# Average infidelity of a π pulse under slow frequency noise

## Question

The spin of one electron in a quantum dot is a two-level system with mean angular frequency $\omega_0$. Slow noise shifts this frequency to $\omega_0+\delta$. A square microwave pulse at the frequency $\omega_0$ is meant to rotate the spin by π. Find the average gate infidelity of the pulse, first in terms of the rms detuning and then in terms of the dephasing time $T_2^*$. Evaluate it for a model spin qubit in a natural Si/SiGe dot with $T_2^*=$ 1 μs and a Rabi frequency of 10 MHz.

**Premises and conventions**

1. The detuning $\delta$ is constant during one pulse or one free evolution and varies from repetition to repetition. Its distribution is Gaussian with zero mean and rms value $s$.
2. The drive has constant amplitude for the time $\tau=\pi/W$. Here $W$ is the *angular* Rabi frequency, related to the cyclic Rabi frequency $f_R$ by $W=2\pi f_R$. Likewise $\delta$ and $s$ are angular frequencies.
3. Terms that oscillate at $2\omega_0$ in the rotating frame are dropped (rotating-wave approximation).
4. The detuning is the one source of error in the model: amplitude, phase and duration of the pulse are perfect, and there is no relaxation.
5. The Pauli matrices are $\sigma_x,\sigma_y,\sigma_z$, with $\sigma_x\sigma_z=-i\sigma_y$. The scaled detuning is $x=\delta/W$, and its rms value is $\eta=s/W$.

## Solution

### (a) Hamiltonian in the rotating frame

In the laboratory frame the driven spin has the Hamiltonian

$$H_{\rm lab}=\frac{\hbar(\omega_0+\delta)}{2}\sigma_z+\hbar W\cos(\omega_0t)\,\sigma_x .$$

Let $R(t)=e^{i\omega_0t\sigma_z/2}$ and define the rotating-frame state as $R(t)$ times the laboratory state. Differentiating this product and using the Schrödinger equation gives

$$H_{\rm rot}=RH_{\rm lab}R^\dagger+i\hbar\dot RR^\dagger .$$

The second term equals $-\hbar\omega_0\sigma_z/2$ and removes the mean frequency. For the drive term, the commutator $[\sigma_z,\sigma_x]=2i\sigma_y$ leads to

$$R\sigma_xR^\dagger=\sigma_x\cos\omega_0t-\sigma_y\sin\omega_0t .$$

Multiplying by $\cos\omega_0t$ and using the double-angle formulas gives

$$H_{\rm rot}=\frac{\hbar}{2}\left(\delta\sigma_z+W\sigma_x\right)+\frac{\hbar W}{2}\left(\sigma_x\cos2\omega_0t-\sigma_y\sin2\omega_0t\right).$$

By premise 3 the last bracket is dropped. What remains is independent of time during the pulse:

$$H=\frac{\hbar}{2}\left(W\sigma_x+\delta\sigma_z\right).\tag{1}$$

The frame rotates at $\omega_0$, which does not depend on the random detuning. The target operation in this frame is therefore the same in every repetition. It is the propagator for $\delta=0$,

$$U_\pi=e^{-i\pi\sigma_x/2}=-i\sigma_x .$$

The choice of frame does not affect the comparison with the target. With the pulse starting at $t=0$, where $R=1$, the laboratory propagators are $R^\dagger(\tau)U$ and $R^\dagger(\tau)U_\pi$. The factor $R^\dagger(\tau)$ cancels in the product $U_\pi^\dagger U$, on which the fidelity depends.

### (b) Propagator and error operator

Set $q=\sqrt{1+x^2}$. Over the time $\tau=\pi/W$, equation (1) gives

$$U=\exp\left[-\frac{i\pi}{2}(\sigma_x+x\sigma_z)\right].$$

The matrix $N=(\sigma_x+x\sigma_z)/q$ satisfies $N^2=1$, because $\sigma_x$ and $\sigma_z$ anticommute and each squares to 1. In the exponential series the even powers of $N$ therefore sum to a cosine and the odd powers to a sine:

$$U=\cos\frac{\pi q}{2}-i\,\frac{\sigma_x+x\sigma_z}{q}\sin\frac{\pi q}{2}.\tag{2}$$

The spin turns through the angle $\pi q$ about an axis tilted from $x$ towards $z$. The detuning thus changes both the angle and the axis.

The error operator is $M=U_\pi^\dagger U=i\sigma_xU$. It equals the identity for a perfect pulse. Abbreviate $C=\cos(\pi q/2)$ and $S=\sin(\pi q/2)$. Multiplying (2) from the left by $i\sigma_x$ and using $\sigma_x\sigma_z=-i\sigma_y$ gives

$$M=\frac{S}{q}+iC\sigma_x-\frac{ixS}{q}\sigma_y .\tag{3}$$

This has the form $M=m_0-i\,\mathbf m\cdot\boldsymbol\sigma$ with real coefficients

$$m_0=\frac{S}{q},\qquad \mathbf m=\left(-C,\ \frac{xS}{q},\ 0\right).$$

Their squares sum to one, as unitarity requires:

$$m_0^2+|\mathbf m|^2=\frac{S^2(1+x^2)}{q^2}+C^2=S^2+C^2=1 .$$

### (c) Average over the initial states

The average gate fidelity at fixed detuning is the overlap of the actual and the intended final state, averaged uniformly over all pure initial states:

$$F(\delta)=\overline{\left|\langle\psi|M|\psi\rangle\right|^2}.$$

A pure state has a unit Bloch vector $\mathbf r=\langle\psi|\boldsymbol\sigma|\psi\rangle$. Hence $\langle\psi|M|\psi\rangle=m_0-i\,\mathbf m\cdot\mathbf r$. Since $m_0$ and $\mathbf m$ are real,

$$\left|\langle\psi|M|\psi\rangle\right|^2=m_0^2+(\mathbf m\cdot\mathbf r)^2 .\tag{4}$$

On the uniform sphere, $\overline{r_ir_j}$ vanishes for $i\neq j$, because reversing one component changes the sign of the product. The three averages $\overline{r_i^2}$ are equal by symmetry and sum to 1, so each is $1/3$. With $|\mathbf m|^2=1-m_0^2$ this yields

$$F=m_0^2+\frac{1-m_0^2}{3}=\frac{1+2m_0^2}{3},\qquad 1-F=\frac23\left(1-m_0^2\right).\tag{5}$$

### (d) Infidelity at fixed detuning

Inserting $m_0=S/q$ into (5) gives the closed form

$$\boxed{\,1-F(\delta)=\frac23\left[1-\frac{\sin^2\!\left(\frac{\pi}{2}\sqrt{1+x^2}\right)}{1+x^2}\right],\qquad x=\frac{\delta}{W}\,}\tag{6}$$

No expansion in $x$ has been made. The expression is even in $x$, so detunings of either sign do equal harm.

The next step finds the behaviour at small $x$ together with bounds for every $x$. The bounds make it possible to average over a Gaussian, whose tails extend to all detunings. Replacing $S^2$ by $1-C^2$ gives

$$1-m_0^2=1-\frac{1-C^2}{1+x^2}=\frac{x^2+C^2}{1+x^2}.$$

Subtracting $x^2$ leaves

$$1-m_0^2-x^2=\frac{C^2-x^4}{1+x^2}.\tag{7}$$

To bound $C^2$, write

$$C=\cos\frac{\pi q}{2}=-\sin\frac{\pi(q-1)}{2},\qquad q-1=\frac{x^2}{q+1}\le\frac{x^2}{2}.$$

The second relation uses $q\ge1$. Since $|\sin u|\le|u|$,

$$0\le C^2\le\frac{\pi^2x^4}{16}\le x^4 ,$$

where the last step follows from $\pi<4$. The right side of (7) is therefore at most zero. It is at least $-x^4/(1+x^2)$, which in turn is at least $-x^4$. Hence for every real $x$

$$\frac23\left(x^2-x^4\right)\le1-F(\delta)\le\frac23x^2 .\tag{8}$$

Dividing by $x^2$ and letting $x\to0$ shows that the leading term is

$$1-F(\delta)\simeq\frac{2}{3}\frac{\delta^2}{W^2}.$$

### (e) Check by first-order perturbation theory

The same coefficient follows without the closed form. Treat $\hbar\delta\sigma_z/2$ as a perturbation of the resonant drive, whose propagator is $U_0(t)=e^{-iWt\sigma_x/2}$. In the frame of the drive the perturbing matrix becomes

$$U_0^\dagger(t)\,\sigma_z\,U_0(t)=\sigma_z\cos Wt+\sigma_y\sin Wt .$$

To first order in $\delta$ the error operator is

$$M\simeq1-\frac{i\delta}{2}\int_0^{\pi/W}\left(\sigma_z\cos Wt+\sigma_y\sin Wt\right)dt .$$

The cosine integrates to zero and the sine to $2/W$, so

$$M\simeq1-ix\sigma_y .\tag{9}$$

This agrees with the first-order part of (3), because $C$ is of order $x^2$ and $S/q$ differs from 1 by terms of order $x^2$. To first order the error is a rotation by the angle $2x$ about the $y$ axis.

The states along the three coordinate axes show how the factor $2/3$ arises. From (4) and the normalisation of $M$, their infidelities are as follows.

| Initial Bloch vector | Infidelity | Leading order |
|---|---|---|
| along $\pm x$ | $1-m_0^2-m_x^2=m_y^2$ | $x^2$ |
| along $\pm y$ | $1-m_0^2-m_y^2=m_x^2=C^2$ | $\pi^2x^4/16$ |
| along $\pm z$ | $1-m_0^2$ | $x^2$ |

Two of the three axes lose $x^2$ and the third loses nothing at that order. The mean is $2x^2/3$. It coincides with the average over the sphere because (4) is quadratic in $\mathbf r$ and the six axis states also give $\overline{r_ir_j}=\delta_{ij}/3$, where $\delta_{ij}$ is the Kronecker symbol.

A spin-flip test on a state along $z$ thus has the error $1-m_0^2$. By (5) this is $3/2$ times the average gate infidelity.

### (f) Average over the noise

Over many repetitions the pulse acts as the map $\rho\mapsto\langle U\rho U^\dagger\rangle$, where angle brackets denote the average over $\delta$. The overlap with the intended state is linear in the output density matrix. The averages over $\delta$ and over initial states can therefore be exchanged, and the infidelity of the averaged map is

$$\bar\varepsilon=\langle1-F(\delta)\rangle .$$

The Gaussian distribution is

$$p(\delta)=\frac{1}{\sqrt{2\pi}\,s}\,e^{-\delta^2/(2s^2)} .$$

Its second moment is $\langle\delta^2\rangle=s^2$ by the definition of $s$. Since $\delta\,p=-s^2\,dp/d\delta$, integration by parts gives the fourth moment:

$$\langle\delta^4\rangle=-s^2\int_{-\infty}^{\infty}\delta^3\,\frac{dp}{d\delta}\,d\delta=3s^2\langle\delta^2\rangle=3s^4 .$$

In scaled form $\langle x^2\rangle=\eta^2$ and $\langle x^4\rangle=3\eta^4$. Averaging each member of (8) preserves the inequalities:

$$\frac23\eta^2\left(1-3\eta^2\right)\le\bar\varepsilon\le\frac23\eta^2 .\tag{10}$$

The ratio of $\bar\varepsilon$ to $2\eta^2/3$ therefore tends to 1 as $\eta\to0$. For $s\ll W$ the result is

$$\boxed{\,\bar\varepsilon\simeq\frac{2s^2}{3W^2}\,}\tag{11}$$

Equation (10) also limits the error of this formula: the formula is an upper bound, and the true value in the model lies below it by at most the fraction $3\eta^2$.

### (g) Expression through the dephasing time

Define $T_2^*$ as the time at which the coherence of a freely evolving spin, averaged over the noise, has fallen to $1/e$ of its initial value. Without drive, the Hamiltonian (1) reduces to $\hbar\delta\sigma_z/2$, and the off-diagonal element of the density matrix evolves as

$$\rho_{01}(t)=\rho_{01}(0)\,e^{-i\delta t}.$$

For the average over the Gaussian, complete the square in the exponent:

$$-\frac{\delta^2}{2s^2}-i\delta t=-\frac{(\delta+is^2t)^2}{2s^2}-\frac{s^2t^2}{2}.$$

The integrand is analytic and decays at large $|\mathrm{Re}\,\delta|$ in every strip of finite width parallel to the real axis. The integration path can thus be shifted to remove the imaginary offset, and the remaining Gaussian integral is normalised. This gives

$$\langle e^{-i\delta t}\rangle=e^{-s^2t^2/2}.\tag{12}$$

Setting the exponent to $-1$ at $t=T_2^*$ yields $s^2T_2^{*2}=2$, hence

$$s=\frac{\sqrt2}{T_2^*}.\tag{13}$$

Equivalently, the coherence decays as $e^{-(t/T_2^*)^2}$. Substituting (13) into (11) gives

$$\boxed{\,\bar\varepsilon\simeq\frac{4}{3\,W^2T_2^{*2}}\,}\tag{14}$$

With $W=\pi/\tau$ the same result reads

$$\bar\varepsilon\simeq\frac{4}{3\pi^2}\left(\frac{\tau}{T_2^*}\right)^2 .$$

At fixed $T_2^*$, halving the pulse duration by doubling $W$ reduces this leading-order infidelity by a factor of 4. The dependence on $\tau$ is quadratic because the detuning keeps its value throughout the pulse. The amplitude of the error then grows in proportion to $\tau$, and its probability in proportion to $\tau^2$.

### (h) Comparison with idling for the same time

Suppose the drive is off for the time $\tau$ and the intended operation is the identity in the rotating frame. The error operator is then $e^{-i\delta\tau\sigma_z/2}$, with $m_0=\cos(\delta\tau/2)$. Equation (5) gives the infidelity

$$\frac23\sin^2\frac{\delta\tau}{2}=\frac13\left(1-\cos\delta\tau\right).$$

Its average follows from the real part of (12), with $s\tau=\pi\eta$:

$$\bar\varepsilon_{\rm idle}=\frac13\left(1-e^{-\pi^2\eta^2/2}\right)\simeq\frac{\pi^2\eta^2}{6}.\tag{15}$$

The ratio of (11) to the leading term of (15) is

$$\frac{\bar\varepsilon}{\bar\varepsilon_{\rm idle}}\to\frac{2/3}{\pi^2/6}=\frac{4}{\pi^2}\qquad(\eta\to0).$$

The drive thus lowers the error caused by the same distribution of detunings. Equation (9) shows how. During idling the phase error adds up along one axis to the angle $\delta\tau=\pi x$. During the pulse its axis turns in the $yz$ plane of the drive frame, the $z$ part cancels, and the angle $2x$ remains. The squared ratio of these angles is $4/\pi^2$.

### (i) Numerical illustration

The model qubit in the natural Si/SiGe dot has the given values $T_2^*=$ 1 μs and $f_R=$ 10 MHz. Its detuning obeys premise 1.

**Rabi frequency and duration.** The angular Rabi frequency is $W=2\pi f_R=$ 62.8 rad/μs. The pulse lasts $\tau=\pi/W=$ 50 ns.

**Noise.** Equation (13) gives $s=$ 1.41 rad/μs, which is a cyclic rms detuning $s/(2\pi)=$ 0.225 MHz. The scaled rms detuning is $\eta=s/W=$ 0.0225.

**Infidelity.** Equation (14) gives

$\bar\varepsilon\simeq 4/(3W^2T_2^{*2})=$ **3.38 × 10⁻⁴**.

The corresponding average gate fidelity is 99.97 %.

**Accuracy within the model.** The bounds (10) place $\bar\varepsilon$ between 3.372 × 10⁻⁴ and 3.377 × 10⁻⁴. Numerical integration of the closed form (6) over the Gaussian gives 3.375 × 10⁻⁴, which lies between them.

The plot below shows the average infidelity against the Rabi frequency at fixed $T_2^*=$ 1 μs, both from the closed form (6) averaged over the Gaussian and from the leading-order formula (14). At the Rabi frequency of the model qubit the two curves are indistinguishable by eye. Towards slow drives, where $s$ is no longer small compared with $W$, formula (14) increasingly overestimates the infidelity.

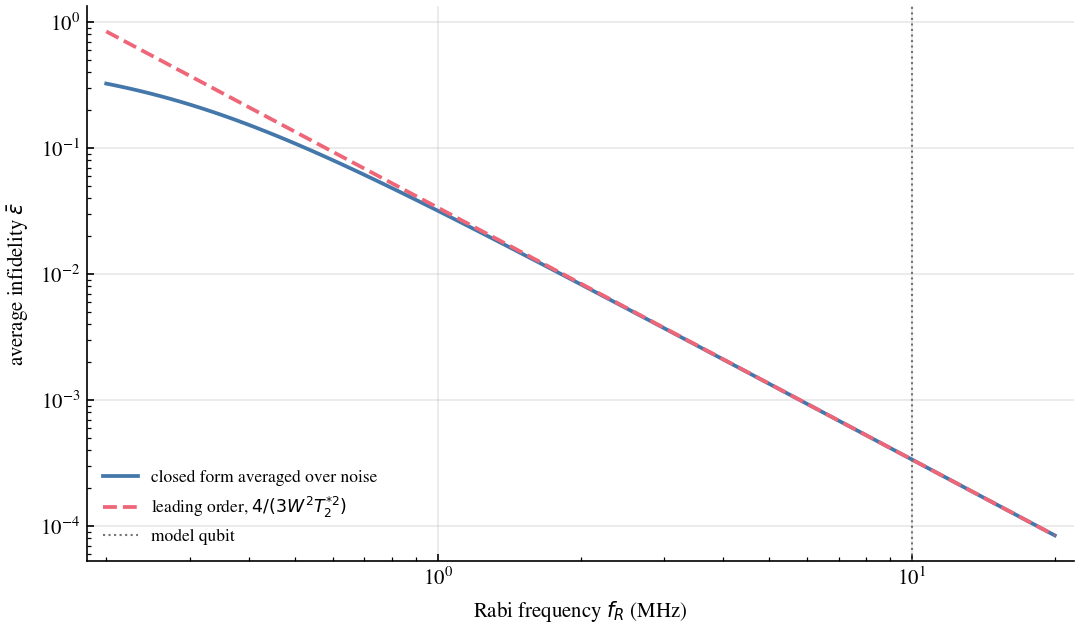

**Check of the frequency convention.** Inserting $f_R$ in place of $W$ in (14) would multiply the answer by $(2\pi)^2$ and give the incorrect value 0.0133. The factor $2\pi$ between cyclic and angular frequency is therefore essential to the result.